# The adiabatic connection of the symmetric dimer in closed form

**Premises.** Two equivalent sites carry one real orbital each. The orbitals are orthonormal and hold two electrons in all. An electron hops with amplitude $-t$, and two electrons on the same site repel with energy $U$. Both $t$ and $U$ are positive, and both site energies are zero. With a coupling constant $\lambda$ that scales the repulsion,

$$\hat H_\lambda=\hat T+\lambda U\hat D,\qquad \hat T=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right),\qquad \hat D=\sum_{i=1,2}\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, and $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. The operator $\hat D$ counts doubly occupied sites, $\hat T$ is the kinetic energy of the model, and the site occupations $(n_1,n_2)$ are its density. The physical system is the ground state at $\lambda=1$ with fixed nuclei. Except in Problem 7, $\lambda$ is real and non-negative. Three abbreviations are used throughout:

$$R_\lambda=\sqrt{\lambda^2U^2+16t^2},\qquad x=\frac{U}{4t},\qquad s=\sqrt{1+x^2}=\frac{R_1}{4t}.$$

## Problem 1. From six states to two

*Find the ground state of $\hat H_\lambda$ and its energy.*

**Solution.** Two electrons in four spin orbitals have six states. The two states with parallel spins have one electron on each site. The Pauli principle blocks their hopping, so their energy is zero. The other four are $|ij\rangle=c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}|0\rangle$, from which we form covalent and ionic combinations,

$$|C_\pm\rangle=\frac{|12\rangle\pm|21\rangle}{\sqrt2},\qquad |I_\pm\rangle=\frac{|11\rangle\pm|22\rangle}{\sqrt2}.$$

**Why the coupling is $2t$.** With this order of the operators, a hop changes one index and brings a factor $-t$ with no further sign. Both $|11\rangle$ and $|22\rangle$ go to $-t(|12\rangle+|21\rangle)$, and both $|12\rangle$ and $|21\rangle$ go to $-t(|11\rangle+|22\rangle)$. The two contributions add in the even combinations and cancel in the odd ones. Hence $|C_-\rangle$, the third triplet state, has energy zero, and $|I_-\rangle$ has energy $\lambda U$. In the remaining singlet basis $(|C_+\rangle,|I_+\rangle)$,

$$H_\lambda=\begin{pmatrix}0&-2t\\-2t&\lambda U\end{pmatrix}.$$

The characteristic equation $E^2-\lambda UE-4t^2=0$ has the lower root

$$E(\lambda)=\tfrac12\left(\lambda U-R_\lambda\right).\tag{1}$$

**Why no other state crosses it.** Since $R_\lambda>\lambda U$, this root is negative. The other five energies are zero or positive, so the ground state is nondegenerate for every $\lambda\ge0$. Inserting (1) in the eigenvalue equation gives

$$|\Psi_\lambda\rangle=\cos\varphi\,|C_+\rangle+\sin\varphi\,|I_+\rangle,\qquad \cos2\varphi=\frac{\lambda U}{R_\lambda},\qquad \sin2\varphi=\frac{4t}{R_\lambda}.\tag{2}$$

The angle $\varphi$ falls from $\pi/4$ at $\lambda=0$ towards zero as $\lambda\to\infty$.

## Problem 2. The potential that keeps the density fixed

*An adiabatic connection requires the same density at every $\lambda$. Find the potential that ensures this, and identify the Kohn–Sham system.*

**Solution.** Both $|C_+\rangle$ and $|I_+\rangle$ are unchanged when the sites are interchanged. Thus $\Psi_\lambda$ has $n_1=n_2=1$ for every $\lambda$, with no added potential.

**Why no other potential does the same.** For two electrons, site energies $v_1$ and $v_2$ add a constant and the term $\tfrac12\Delta v\,(\hat n_1-\hat n_2)$, where $\Delta v=v_1-v_2$. Suppose that the ground state $\Psi'$ in the presence of this term also has $n_1=n_2$. The term then has zero expectation value in both $\Psi'$ and $\Psi_\lambda$. The variational principle gives $\langle\Psi'|\hat H_\lambda|\Psi'\rangle\le E(\lambda)$, and nondegeneracy forces $\Psi'=\Psi_\lambda$ up to a phase. However,

$$(\hat n_1-\hat n_2)|\Psi_\lambda\rangle=2\sin\varphi\,|I_-\rangle$$

is nonzero and orthogonal to $\Psi_\lambda$. So $\Psi_\lambda$ is no eigenstate of the new Hamiltonian unless $\Delta v=0$. The family $\hat H_\lambda$ is therefore the adiabatic connection at fixed density, up to a constant that we set to zero.

**The Kohn–Sham end.** At $\lambda=0$ the orbitals are the bonding combination $g=(1+2)/\sqrt2$, with energy $-t$, and the antibonding combination $u=(1-2)/\sqrt2$, with energy $+t$. Their closed-shell determinants are

$$|gg\rangle=\frac{|I_+\rangle+|C_+\rangle}{\sqrt2},\qquad |uu\rangle=\frac{|I_+\rangle-|C_+\rangle}{\sqrt2}.$$

The Kohn–Sham state is $|gg\rangle$. Its kinetic energy is $T_s=-2t$, and its repulsion energy is $U\langle\hat D\rangle_0=U/2$.

**Which part is convention.** We define the Hartree energy as $E_H=\tfrac U2(n_1^2+n_2^2)=U$. The exchange energy is the rest of the determinant's repulsion, $E_x=-U/2$. Another division between the two would leave their sum $E_H+E_x=U/2$ unchanged, and it is this sum that enters the correlation energy.

## Problem 3. The integrand and its area

*Define $W_{xc}(\lambda)=U\langle\hat D\rangle_\lambda-E_H$ and $W_c(\lambda)=W_{xc}(\lambda)-E_x$. Find $W_c(\lambda)$, and show that its integral from $0$ to $1$ is the correlation energy $E_c=E(1)-T_s-E_H-E_x$.*

**Solution.** The operator $\hat D$ gives one on $|I_+\rangle$ and zero on $|C_+\rangle$. By (2),

$$\langle\hat D\rangle_\lambda=\sin^2\varphi=\frac12\left(1-\frac{\lambda U}{R_\lambda}\right).$$

Multiplying by $U$ and subtracting $E_H+E_x=U/2$ gives

$$\boxed{W_c(\lambda)=-\frac U2\,\frac{\lambda U}{\sqrt{\lambda^2U^2+16t^2}}}\tag{3}$$

**Why the prefactor carries no $\lambda$.** The state belongs to the scaled repulsion $\lambda U\hat D$, but the operator averaged in it is $\partial\hat H_\lambda/\partial\lambda=U\hat D$. The Hellmann–Feynman theorem applies to this normalised, nondegenerate eigenstate and gives

$$\frac{dE}{d\lambda}=U\langle\hat D\rangle_\lambda=\frac U2+W_c(\lambda).$$

Integration from $0$ to $1$, with $E(0)=T_s$, yields $E(1)-T_s-U/2=\int_0^1W_c\,d\lambda$. The left side is $E_c$.

**Doing the integral.** Because $dR_\lambda/d\lambda=\lambda U^2/R_\lambda$, equation (3) reads $W_c=-\tfrac12\,dR_\lambda/d\lambda$. Therefore

$$E_c=-\tfrac12(R_1-R_0)=2t-\tfrac12\sqrt{U^2+16t^2}=-2t(s-1).\tag{4}$$

## Problem 4. Slope and plateau

*Find the shape of $W_c(\lambda)$ and its behaviour at both ends. Check the initial slope by perturbation theory.*

**Solution.** Differentiating (3) gives

$$W_c'(\lambda)=-\frac{8t^2U^2}{R_\lambda^3},\qquad W_c''(\lambda)=\frac{24t^2U^4\lambda}{R_\lambda^5}.$$

The curve starts at zero, falls monotonically and is convex for $\lambda>0$. Since $R_0=4t$, its initial slope is $-U^2/(8t)$.

**Why the slope is twice the second-order energy.** The Görling–Levy series is the expansion in $\lambda$ at fixed density,

$$E(\lambda)=T_s+\lambda(E_H+E_x)+\sum_{m\ge2}\lambda^mE_c^{(m)},\qquad W_c(\lambda)=\sum_{m\ge2}m\,\lambda^{m-1}E_c^{(m)}.$$

The factor $m$ comes from differentiation. With $E_c^{\rm GL2}\equiv E_c^{(2)}$, the slope must equal $2E_c^{\rm GL2}$.

**The independent check.** By Problem 2 the potential contributes nothing to the perturbation, which is just $U\hat D$. Single excitations $g\to u$ are odd under interchange of the sites and do not couple to $|gg\rangle$. The double excitation lies $4t$ higher and has the matrix element $\langle uu|U\hat D|gg\rangle=U/2$. Second-order perturbation theory gives

$$E_c^{\rm GL2}=-\frac{(U/2)^2}{4t}=-\frac{U^2}{16t}=-tx^2,\qquad W_c'(0)=2E_c^{\rm GL2}=-\frac{U^2}{8t}.\tag{5}$$

**What the plateau means.** For $\lambda U\gg4t$, expansion of the square root in (3) gives

$$W_c(\lambda)=-\frac U2+\frac{4t^2}{\lambda^2U}+O(\lambda^{-4}).$$

In the strong-interaction limit the state becomes $|C_+\rangle$, which has no double occupancy. Correlation has then removed the whole repulsion $U/2$ of the determinant, and $W_{xc}(\infty)=-U=-E_H$.

**One scale joins the two ends.** The initial tangent meets the plateau at

$$\lambda_*=\frac{4t}{U}=\frac1x,\qquad\text{and}\qquad W_c(\lambda)=-\frac U2\,\frac{\lambda}{\sqrt{\lambda^2+\lambda_*^2}}.$$

Slope and plateau thus fix the whole curve. The crossover $\lambda_*$ lies beyond the physical coupling when $U<4t$, and inside the interval of integration when $U>4t$.

## Problem 5. The kinetic part of the correlation energy

*Show that $T_c=\langle\hat T\rangle_1-T_s$ equals $E_c-W_c(1)$. Evaluate it, and find the weight $a$ for which $E_x+E_c=aW_{xc}(0)+(1-a)W_{xc}(1)$.*

**Solution.** The physical energy is $E(1)=\langle\hat T\rangle_1+U/2+W_c(1)$. Subtracting $T_s+U/2$ gives $E_c=T_c+W_c(1)$. With $U/2=2tx$, equation (3) gives $W_c(1)=-2tx^2/s$. Using (4) and $x^2=s^2-1$,

$$T_c=E_c-W_c(1)=2t\left(1-\frac1s\right).\tag{6}$$

The wave function confirms this: by (2), $\langle\hat T\rangle_1=-2t\sin2\varphi=-2t/s$.

**Where the kinetic energy sits in an integral of repulsion energies.** Equation (6) can be written

$$T_c=\int_0^1\left[W_c(\lambda)-W_c(1)\right]d\lambda .$$

It is the area between the curve and the horizontal line through its end point. That area is positive because the curve falls.

**What the kinetic energy pays for.** The amplitude of $|uu\rangle$ in $\Psi_1$ is $(\sin\varphi-\cos\varphi)/\sqrt2$. Twice its square is the occupation of the antibonding orbital,

$$n_u=1-\sin2\varphi=1-\frac1s.\tag{7}$$

Hence $T_c=2t\,n_u$, the orbital gap times the number of electrons promoted across it.

**The weight of exchange.** Since $W_{xc}(0)=E_x$, the condition on $a$ reduces to $E_c=(1-a)W_c(1)$. The ratio $E_c/W_c(1)$ is $s/(s+1)$, so

$$a=\frac{T_c}{|W_c(1)|}=\frac{1}{1+s}.\tag{8}$$

For $x\to0$ the curve is a straight line on $[0,1]$, and $a\to\tfrac12$ is the trapezoidal rule. For $x\to\infty$ the weight tends to zero. Because $a$ decreases strictly with $x$, no fixed mixture of the two end points gives the exchange-correlation energy at two different values of $U/t$.

## Problem 6. Static correlation as a fractional-spin energy

*Let $t\to0$ at fixed $U$. Find the limits of $E_c$ and $T_c$, and interpret them in terms of separate sites.*

**Solution.** Equation (4) gives $E_c+U/2=2t(1+x-s)$. Since $x<s<1+x$, and by (6),

$$0<E_c+\frac U2<2t,\qquad 0<T_c<2t.\tag{9}$$

Thus $E_c\to-U/2$ and $T_c\to0$. We call this remainder static correlation: a finite correlation energy with no kinetic part, left when the orbital gap $2t$ closes. By (7), $n_u\to1$, so $|gg\rangle$ and $|uu\rangle$ enter with equal weight.

**Why the limits do not commute.** For every $t>0$ we have $W_c(0)=0$. For every fixed $\lambda>0$ we have $W_c(\lambda)\to-U/2$ as $t\to0$. The curve turns into a step whose width is of order $\lambda_*$, and the slope (5) diverges while the area stays finite.

**Where the fractional spin enters.** An isolated site with one electron has energy zero for either spin. An ensemble with spin-up weight $w$ and spin-down weight $1-w$ therefore has energy zero as well. In a determinant of pure spin-up and spin-down orbitals, the repulsion on a site factorises into $Un_\uparrow n_\downarrow$. Applied to the ensemble's spin occupations, this Hartree-plus-exchange expression gives

$$Uw(1-w)$$

in place of zero. Each site of $|gg\rangle$ has $w=\tfrac12$ and so carries an excess of $U/4$. The plateau $-U/2$ cancels this fractional-spin error on the two sites.

**When second order breaks the bound.** By (9), $E_c$ lies above $-U/2=-2tx$. The second-order value $-tx^2$ lies below this bound when $x>2$, that is, when $U>8t$.

## Problem 7. Convergence of the Görling–Levy series

*Find all orders of the series, and decide for which $U/t$ it converges at $\lambda=1$.*

**Solution.** Write (3) as $W_c=-2tx\cdot\lambda x\,(1+\lambda^2x^2)^{-1/2}$. For $|\lambda|x<1$ the binomial series gives

$$W_c(\lambda)=-2t\sum_{k=0}^\infty\frac{(-1)^k}{4^k}\binom{2k}{k}x^{2k+2}\lambda^{2k+1}.$$

Comparison with the series in Problem 4 shows that the odd orders $E_c^{(3)},E_c^{(5)},\dots$ vanish. The even orders are

$$E_c^{(2k+2)}=-t\,\frac{(-1)^k}{4^k(k+1)}\binom{2k}{k}x^{2k+2},\tag{10}$$

so that the series at $\lambda=1$ begins $-tx^2+\tfrac14tx^4-\tfrac18tx^6+\dots$

**What limits a series whose sum is smooth for all real $\lambda$.** The radius of convergence is the distance to the nearest singularity in the complex plane. The function $R_\lambda^2=U^2(\lambda-i\lambda_*)(\lambda+i\lambda_*)$ has simple zeros, which are square-root branch points of $E(\lambda)$ and $W_c(\lambda)$:

$$\lambda=\pm i\lambda_*=\pm\frac{4it}{U}.\tag{11}$$

There are no other singularities at finite $\lambda$. The radius is therefore $4t/U$, the same coupling at which the tangent meets the plateau.

**What happens at the branch points.** The matrix $M=H_\lambda-\tfrac12\lambda U\,\mathbb 1$ satisfies $M^2=\tfrac14R_\lambda^2\,\mathbb 1$. At the points (11) it is nonzero and its square vanishes. The two even singlets then share one eigenvalue and one eigenvector.

**The terms themselves.** From (10),

$$\left|\frac{E_c^{(2k+4)}}{E_c^{(2k+2)}}\right|=x^2\,\frac{2k+1}{2k+4}.\tag{12}$$

For $x>1$ this ratio exceeds one as soon as $k>(4-x^2)/[2(x^2-1)]$. The terms grow from there on, so **the series at $\lambda=1$ diverges for $U>4t$**.

**The borderline case.** For $x\le1$ the terms alternate, decrease in size by (12), and are bounded by $t/(k+1)$, because $\binom{2k}{k}\le4^k$. The series converges by the Leibniz criterion. At $x=1$, Abel's theorem shows that its sum is still (4). The series for $E_c$ thus converges precisely when $U\le4t$, which by (7) is the condition $n_u\le1-1/\sqrt2$.

**What survives the divergence.** On the real axis $R_\lambda\ge4t$. The integrand (3) and its integral (4) therefore hold for all positive $t$ and $U$, including those for which integration term by term fails.

## Problem 8. Stretching: two dangling bonds

*Model two equivalent dangling bonds on a semiconductor surface, with two electrons in all, as a symmetric dimer. Assume $U$ = 0.5 eV and a hopping $t(d)=t_r\,e^{-(d-d_r)/\ell}$ at separation $d$, with assumed values $t_r$ = 0.3 eV, $d_r$ = 0.4 nm and $\ell$ = 0.2 nm. Find the separation beyond which the series diverges, and compare $E_c^{\rm GL2}$ with $E_c$ at $d$ = 0.8 nm.*

**Solution.** The condition $U=4t(d)$ gives

$$d_c=d_r+\ell\ln\frac{4t_r}{U},$$

which is 0.575 nm in this model. Second order breaks the bound (9) once $t$ has halved again, beyond $d_c+\ell\ln2$ = 0.714 nm.

**Why a larger separation makes the expansion worse.** The expansion parameter is $x=U/(4t)$, and it grows as $e^{d/\ell}$ although $U$ is fixed. At $d$ = 0.8 nm the model has $t$ = 40.6 meV and $x$ = 3.08. Equation (4) gives $E_c$ = −182 meV. Equation (5) gives −385 meV, which lies below the plateau value of −250 meV.

## Problem 9. Twisting: the π bond of ethylene

*Model the π bond by one $p$ orbital on each of two equivalent carbon atoms, with a rigid σ skeleton whose energy is left out. Assume a hopping $t_0$ = 3 eV in the planar geometry, an on-site repulsion $U_0$ = 11 eV and a repulsion $V$ = 6 eV between the sites. One CH₂ group is turned about the C–C axis by an angle $0\le\theta<\pi/2$, with the site energies, $U_0$ and $V$ held fixed. Find the correlation energy and its parts, the angle at which the series starts to diverge, and the π energy needed to approach $\theta=\pi/2$.*

**Solution.** All numbers below belong to this model with its assumed parameters.

**Why the repulsion between the sites needs no new calculation.** For two electrons, $\hat n_1\hat n_2$ is one on states with an electron on each site and zero on ionic states. Hence $\hat n_1\hat n_2=1-\hat D$, and

$$U_0\hat D+V\hat n_1\hat n_2=V+(U_0-V)\hat D.$$

Scaled by $\lambda$, the constant $V$ changes no eigenvector. It adds the same amount to the mean repulsion at every $\lambda$ and cancels from $W_c$. Equations (3) to (12) therefore hold with $U=U_0-V$ = 5 eV.

**How the twist enters.** Take the C–C axis as $z$ and the fixed orbital as $p_x$. The turned orbital is $p_x\cos\theta+p_y\sin\theta$. We take the coupling between the sites to be axially symmetric, so that a $p_x$ orbital on one site does not couple to a $p_y$ orbital on the other. Then

$$t(\theta)=t_0\cos\theta,\qquad x(\theta)=\frac{U}{4t_0\cos\theta}.$$

**The two ends of the curve.** The plateau is −2.50 eV at every angle. The initial slope is −1.04 eV in the planar geometry and steepens as $1/\cos\theta$. The planar branch points lie at a distance $\lambda_*$ = 2.40 from the origin, and they move towards it as $\cos\theta$.

The coupling constant $\lambda$ runs from 0 to 2 in the figure, which shows the integrand (3) at four twist angles, with $U$ = 5 eV and $t_0$ = 3 eV held fixed. Between $\lambda=0$ and the physical coupling $\lambda=1$, the area enclosed by each curve and the line $W_c=0$ is $|E_c|$. The planar curve is almost straight over this interval, whereas at 85 degrees the curve drops steeply and has nearly reached the plateau by $\lambda=1$, on its way to the step of Problem 6.

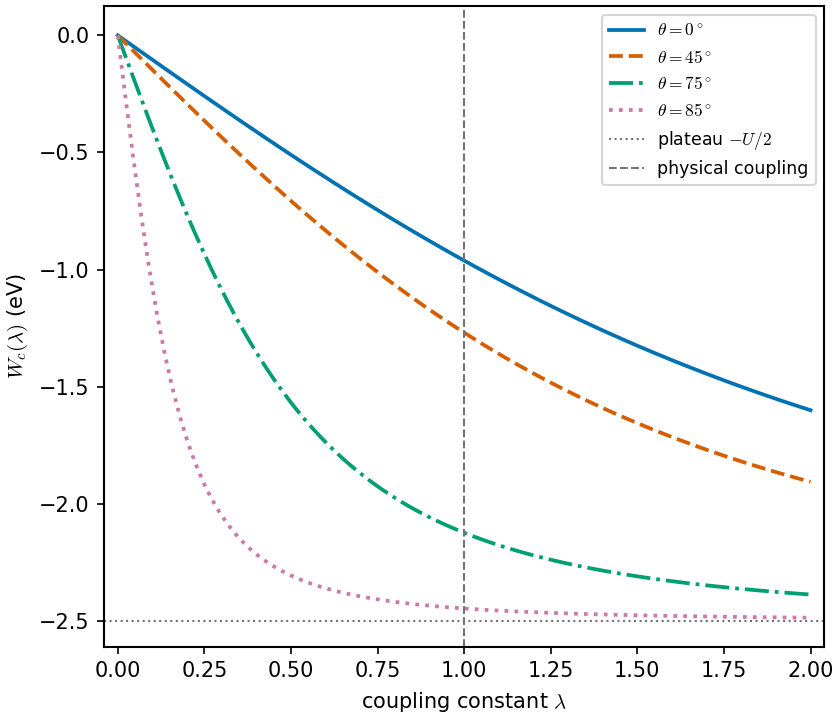

Equations (3) to (8) give the following values, with energies in eV.

| $\theta$ (degrees) | $x$ | $E_c^{\rm GL2}$ | $E_c$ | $W_c(1)$ | $T_c$ | $n_u$ | $a$ |
|---|---|---|---|---|---|---|---|
| 0 | 0.417 | −0.521 | −0.500 | −0.962 | 0.462 | 0.0769 | 0.480 |
| 45 | 0.589 | −0.737 | −0.682 | −1.27 | 0.587 | 0.138 | 0.463 |
| 75 | 1.61 | −2.01 | −1.39 | −2.12 | 0.734 | 0.472 | 0.345 |
| 85 | 4.78 | −5.98 | −2.03 | −2.45 | 0.416 | 0.795 | 0.170 |

**The critical angle.** The branch points reach the unit circle when $x=1$, at

$$\theta_c=\arccos\frac{U}{4t_0},$$

which is 65.4 degrees. The first two rows lie in the convergent range and the last two outside it. Beyond $\arccos[U/(8t_0)]$ = 78.0 degrees the second-order energy lies below the plateau, as it does in the last row.

**What higher orders do.** Summing (10) up to a given order gives these estimates of $E_c$, in eV.

| Highest order | $\theta$ = 0 degrees | $\theta$ = 75 degrees |
|---|---|---|
| 2 | -0.5208 | -2.01 |
| 4 | -0.4982 | -0.71 |
| 6 | -0.5002 | -2.40 |
| 20 | -0.5000 | 134.28 |
| Closed form (4) | -0.5000 | -1.39 |

In the planar geometry the partial sums close in on (4) from alternate sides. At 75 degrees the fourth-order term is the smallest, and by (12) each later term is larger than the one before it.

**The cost of the twist.** By (1), the π energy is $V+\tfrac12(U-R_1)$, which tends to $V$ as $\theta\to\pi/2$. The energy needed is

$$\Delta E=\tfrac12\left(\sqrt{U^2+16t_0^2}-U\right),$$

or 4 eV. Without correlation, the determinant has the energy $V+U/2-2t_0\cos\theta$ and gives $2t_0$ = 6 eV instead. The difference is

$$2t_0-\Delta E=\frac U2+E_c(\theta=0),$$

or 2 eV. The determinant thus overestimates the twisting energy of the model π bond by the magnitude of the static correlation energy, $(U_0-V)/2$ = 2.50 eV, less the 0.500 eV of correlation energy that it already misses in the planar geometry.